\section*{Minimum hydrogen pressure for a carbon target in ligand hydrogenation}

\subsection*{Statement}

A metal precursor with $n$ ligands adsorbs on a metal surface under hydrogen gas and leaves its metal atom in the film. Each ligand ends in one of two ways. It fragments, with rate constant $k_f$, and leaves $c$ carbon atoms; or it is hydrogenated, with rate $k_h h$, and desorbs with all its carbon. Here $h$ is the fraction of hydrogen adsorption sites that are occupied. The mean number of carbon atoms left per deposited metal atom is
\begin{equation}
\frac{C}{M}=\frac{n c\,k_f}{k_f+k_h h},\qquad
h=\frac{\sqrt{KP}}{1+\sqrt{KP}},
\label{main}
\end{equation}
where $P$ is the partial pressure of H$_2$ at the surface and $K$ is the equilibrium constant of dissociative adsorption.

Let the target be $C/M\le X$ with $0<X<nc$, and define
\begin{equation}
q=\frac{k_f}{k_h},\qquad r=q\left(\frac{nc}{X}-1\right).
\label{r}
\end{equation}
If $r<1$, the target is met for every pressure from
\begin{equation}
P_{\min}=\frac{1}{K}\left(\frac{r}{1-r}\right)^2
\label{pmin}
\end{equation}
upward, and for no lower pressure. If $r\ge1$, no finite pressure meets it. The condition $r<1$ is equivalent to
\begin{equation}
X>X_\infty=\frac{nc\,q}{1+q},
\label{floor}
\end{equation}
so $X_\infty$ is the carbon floor that hydrogen pressure cannot cross. A target $X\ge nc$ is met without hydrogen.

\subsection*{Conventions}

The constants $k_f$ and $k_h$ are both rates per ligand, in inverse seconds, and $h$ is a pure number between 0 and 1. Their ratio $q$ is therefore a pure number. The constant $K$ has the unit of an inverse pressure and is defined by $h/(1-h)=\sqrt{KP}$. If a source instead writes $h/(1-h)=K'\sqrt{P}$, then $K=K'^2$ must be inserted in (\ref{pmin}).

The ratio $C/M$ counts carbon atoms per metal atom that came from the precursor. For a film whose composition is counted over metal and carbon alone, the atomic fraction of carbon is
\begin{equation}
x_C=\frac{C/M}{1+C/M}.
\label{fraction}
\end{equation}
A specification given as an atomic fraction $x_C$ is thus converted to a target by $X=x_C/(1-x_C)$.

\subsection*{Premises}

\begin{enumerate}
\item Every adsorbed precursor leaves one metal atom in the film. All its $n$ ligands react, and the carbon is counted after they have done so.
\item Fragmentation and hydrogenation are the two fates of a ligand. Both are first order in the ligand, and hydrogenation is also first order in $h$. The constants $k_f>0$ and $k_h>0$ are the same for all ligands.
\item A fragmented ligand leaves $c>0$ carbon atoms, which stay in the film. A hydrogenated ligand leaves none and does not return.
\item Hydrogen adsorbs as atoms on equivalent sites, one atom per site, without interaction between the atoms. The occupied sites are randomly distributed. Adsorption of a molecule needs two vacant neighbouring sites, and desorption needs two occupied ones.
\item Hydrogen adsorption is in equilibrium with the gas. Consumption of hydrogen by ligands is left out of its balance, and ligands and carbon residues do not block hydrogen sites.
\item Temperature and pressure are constant while the ligands react.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: hydrogen coverage.}
With random occupation, a pair of neighbouring sites is vacant with probability $(1-h)^2$ and occupied with probability $h^2$. Let $k_a P$ be the rate of dissociative adsorption on a vacant pair and $k_d$ the rate of associative desorption from an occupied pair. At equilibrium the two event rates per pair are equal:
\begin{equation}
k_aP(1-h)^2=k_d h^2.
\label{balance}
\end{equation}
Set $K=k_a/k_d$. Since $0\le h<1$, both $h$ and $1-h$ are non-negative, and the non-negative square root of (\ref{balance}) gives
\begin{equation}
\frac{h}{1-h}=\sqrt{KP}.
\label{ratio}
\end{equation}
Multiplication by $1-h$ and collection of the terms in $h$ yield $h(1+\sqrt{KP})=\sqrt{KP}$, which is the second part of (\ref{main}). The square root comes from the two sites that one molecule needs.

Put $s=\sqrt{KP}$. Then $h=s/(1+s)$ and
\begin{equation}
\frac{dh}{ds}=\frac{1}{(1+s)^2}>0.
\label{rise}
\end{equation}
As $s$ increases with $P$, the coverage increases strictly with pressure. It starts at $h=0$ for $P=0$ and approaches 1 as $P\to\infty$. At any finite pressure $1-h=1/(1+s)>0$, so full coverage is not attained.

\paragraph{Step 2: fate of one ligand.}
Let $S(t)$ be the probability that a ligand present at $t=0$ is still intact at time $t$. The two reactions remove it with the total rate $k_f+k_hh$, which is constant by premise 6. Hence
\begin{equation}
\frac{dS}{dt}=-(k_f+k_hh)S,\qquad S(0)=1,
\label{survival}
\end{equation}
and $S(t)=\exp[-(k_f+k_hh)t]$. The probability of fragmentation between $t$ and $t+dt$ is $k_fS(t)\,dt$. Summed over all times, the probability $\varphi$ that the ligand fragments is
\begin{equation}
\varphi=\int_0^\infty k_f e^{-(k_f+k_hh)t}\,dt
=\frac{k_f}{k_f+k_hh}=\frac{q}{q+h}.
\label{phi}
\end{equation}
The last form follows on division of numerator and denominator by $k_h$. The same integral with $k_hh$ in place of the prefactor $k_f$ gives the probability of hydrogenation, $h/(q+h)$. The two probabilities add up to 1, as premise 2 requires.

\paragraph{Step 3: carbon per metal atom.}
Assign to ligand $i$ the number $b_i=1$ if it fragments and $b_i=0$ if it is hydrogenated. The precursor then leaves $c\sum_i b_i$ carbon atoms and one metal atom. The mean of each $b_i$ is $\varphi$, and the mean of a sum is the sum of the means. Therefore
\begin{equation}
\frac{C}{M}=c\sum_{i=1}^{n}\varphi=nc\,\varphi=\frac{nc\,q}{q+h},
\label{mean}
\end{equation}
which is the first part of (\ref{main}). This step does not need the fates of different ligands to be statistically independent.

\paragraph{Step 4: required coverage.}
The quantities $X$ and $q+h$ are positive, so the following inequalities are equivalent:
\begin{equation}
\frac{nc\,q}{q+h}\le X
\;\Longleftrightarrow\;
q+h\ge\frac{nc\,q}{X}
\;\Longleftrightarrow\;
h\ge q\left(\frac{nc}{X}-1\right)=r.
\label{need}
\end{equation}
The number $r$ is thus the hydrogen coverage that the target demands. It is positive because $X<nc$.

\paragraph{Step 5: required pressure.}
Suppose $r<1$. The function $h/(1-h)$ increases strictly on $0\le h<1$, since its derivative is $1/(1-h)^2$. With (\ref{ratio}), the condition $h\ge r$ is equivalent to
\begin{equation}
\sqrt{KP}\ge\frac{r}{1-r}.
\label{root}
\end{equation}
Both sides are non-negative, so squaring preserves the inequality in both directions. Division by $K$ gives $P\ge P_{\min}$ with (\ref{pmin}). Because all steps are equivalences, this pressure is sufficient and also necessary. At $P=P_{\min}$ the coverage equals $r$ and $C/M$ equals $X$.

\paragraph{Step 6: unreachable targets.}
Suppose $r\ge1$. Step 1 gives $h<1\le r$ at every finite pressure, and (\ref{need}) shows that the target is missed. At $r=1$ the carbon ratio approaches $X$ from above as $P\to\infty$. For $r>1$ even this limit lies above $X$. The limit itself follows from (\ref{mean}) with $h\to1$ and is $X_\infty$ of (\ref{floor}). To connect the two criteria, multiply $r<1$ by $X$:
\begin{equation}
q(nc-X)<X
\;\Longleftrightarrow\;
nc\,q<(1+q)X
\;\Longleftrightarrow\;
X>X_\infty.
\label{criterion}
\end{equation}
For $X\ge nc$, the value $C/M=nc$ at $h=0$ already meets the target. This completes the proof.

\subsection*{Consequences}

\paragraph{Distance from the floor.}
Substitution of (\ref{r}) in (\ref{pmin}), with numerator and denominator multiplied by $X$, gives
\begin{equation}
P_{\min}=\frac{1}{K}\left[\frac{q(nc-X)}{(1+q)(X-X_\infty)}\right]^2.
\label{distance}
\end{equation}
The required pressure diverges as the inverse square of the distance between the target and the floor. More pressure brings the film closer to $X_\infty$; a lower floor needs a smaller $nc$ or a smaller $q$.

\paragraph{Low-coverage estimate.}
If the coverage is replaced by $\sqrt{KP}$, the condition $h=r$ gives the estimate $P_0=r^2/K$. Comparison with (\ref{pmin}) yields
\begin{equation}
\frac{P_{\min}}{P_0}=\frac{1}{(1-r)^2}>1.
\label{low}
\end{equation}
The estimate is therefore too low for every reachable target, and its ratio to the full result tends to 1 as $r\to0$. It also assigns a finite pressure to targets with $r\ge1$, which no pressure meets.

\paragraph{Sensitivity.}
The logarithm of (\ref{pmin}) is $\ln P_{\min}=2\ln r-2\ln(1-r)-\ln K$, up to the choice of units. Its derivative with respect to $\ln r$ is $2/(1-r)$. At fixed $n$, $c$ and $X$, $r$ is proportional to $q$. At fixed $q$, (\ref{r}) gives $d\ln r/d\ln X=-nc/(nc-X)$. Hence
\begin{equation}
\frac{\partial\ln P_{\min}}{\partial\ln q}=\frac{2}{1-r},\quad
\frac{\partial\ln P_{\min}}{\partial\ln X}=-\frac{2nc}{(nc-X)(1-r)},\quad
\frac{\partial\ln P_{\min}}{\partial\ln K}=-1.
\label{sens}
\end{equation}
The signs show how to treat uncertain constants. If $q$ lies below a known upper bound and $K$ above a known lower bound, the pressure computed from these two bounds is sufficient, provided that the corresponding $r$ is below 1.

\paragraph{Ligands with unequal constants.}
Let the ligand that reacts in $i$-th place have its own ratio $q_i$, whatever the fates of those before it. Steps 2 and 3 then give
\begin{equation}
\frac{C}{M}=c\sum_{i=1}^{n}\frac{q_i}{q_i+h}.
\label{unequal}
\end{equation}
Each term increases with $q_i$, because its derivative is $h/(q_i+h)^2\ge0$. Replacing all $q_i$ by the largest one cannot lower the sum, and replacing them by the smallest one cannot raise it. Equation (\ref{pmin}) with the largest $q_i$ therefore gives a sufficient pressure if its $r$ is below 1. With the smallest $q_i$ it gives a pressure that is necessary, and $r\ge1$ in that case proves the target unreachable.

\paragraph{Distribution over precursors.}
Now let the ligands also react independently, with equal constants. The number of fragmented ligands on one precursor is then binomial, with mean $n\varphi$ and variance $n\varphi(1-\varphi)$. The fraction of precursors that leave no carbon is $(1-\varphi)^n$. At $P_{\min}$, (\ref{mean}) gives $\varphi=X/(nc)$, so the variance of the carbon count per precursor is
\begin{equation}
c^2n\varphi(1-\varphi)=X\left(c-\frac{X}{n}\right).
\label{variance}
\end{equation}
For the average over $N$ independent precursors this variance is divided by $N$. The target $X$ thus limits the mean of the film, while single precursors leave whole multiples of $c$ carbon atoms.

\paragraph{Temperature limit.}
Let both rate constants follow the Arrhenius law with equal prefactors and with activation energies $E_f$ and $E_h$ that do not depend on temperature. With $\Delta=E_f-E_h>0$,
\begin{equation}
q=e^{-\Delta/(k_BT)}.
\label{arrhenius}
\end{equation}
Then $q$ and $r$ increase with temperature. For $X<nc/2$ the factor $nc/X-1$ exceeds 1, and $r=1$ is reached at
\begin{equation}
T_X=\frac{\Delta}{k_B\ln(nc/X-1)}.
\label{tmax}
\end{equation}
The target is reachable for $T<T_X$ and unreachable for $T\ge T_X$. The constant $K$ does not enter $T_X$: it sets the pressure of a reachable target but does not decide whether the target is reachable. For $nc/2\le X<nc$ the factor is at most 1 while $q<1$, so $r<1$ at every temperature.

\subsection*{Numerical illustration: a model of Pd(hfac)$_2$ with H$_2$ on Pd}

The precursor carries $n=2$ hexafluoroacetylacetonate ligands, C$_5$HF$_6$O$_2$. A fragmenting ligand is assumed to leave all of its carbon, $c=5$, so that $nc=10$. The temperature is 350 K. The other parameters of the model are an assumed activation energy difference $\Delta$ of 0.15 eV, with equal prefactors, and an assumed adsorption constant $K$ of 0.1 Pa$^{-1}$ at this temperature. The results are those of the model.

The target is $X=0.1$, which by (\ref{fraction}) is a carbon fraction of 9.09 atomic percent. Equation (\ref{arrhenius}) gives $q$ = 0.00692, and (\ref{r}) gives the required coverage
\begin{equation}
r=q\left(\frac{nc}{X}-1\right),\qquad\mbox{with the value 0.685}.
\label{rvalue}
\end{equation}
This is below 1, so the target is reachable. From (\ref{pmin}), the minimum hydrogen pressure is
\begin{equation}
P_{\min}=\mbox{47.3 Pa}.
\label{pvalue}
\end{equation}
The low-coverage estimate $r^2/K$ would give 4.69 Pa, which is too low by a factor of 10.1.

At half the minimum pressure, (\ref{main}) gives $C/M$ = 0.113, and the target is missed. At twice the minimum pressure it gives 0.0909. The floor $X_\infty$ is 0.0687. By (\ref{sens}), a small relative reduction of the target raises the required pressure by 6.41 times that relative amount, to first order. If the two ligands react independently, a fraction 0.980 of the precursors leaves no carbon at $P_{\min}$.

A stricter target of $X=0.05$ requires $r$ = 1.38. This exceeds 1, and no hydrogen pressure meets the target at 350 K. Equation (\ref{tmax}) places the temperature limit at 379 K for the first target and at 329 K for the stricter one. In this model, the stricter target therefore needs a temperature below 329 K before any choice of hydrogen pressure can meet it.

With rising hydrogen pressure, $C/M$ falls through the first target at 47.3 Pa and then levels off towards the floor $X_\infty$, which lies above the stricter target. The low-coverage estimate, with $h$ replaced by $\sqrt{KP}$, reaches the first target already at 4.69 Pa and wrongly continues below the floor. Both curves show $C/M$ against $P$ for the model at 350 K, with $nc=10$, $\Delta$ = 0.15 eV and $K$ = 0.1 Pa$^{-1}$ held fixed.

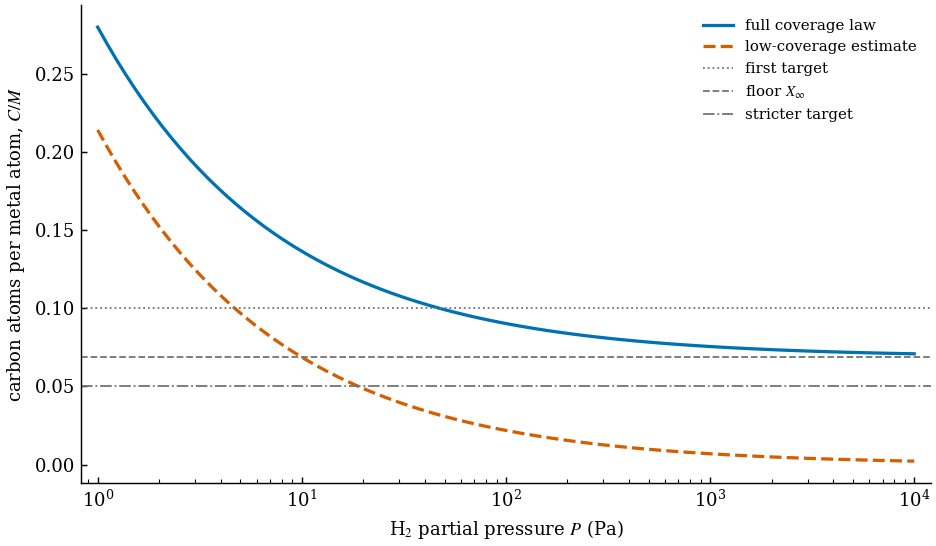

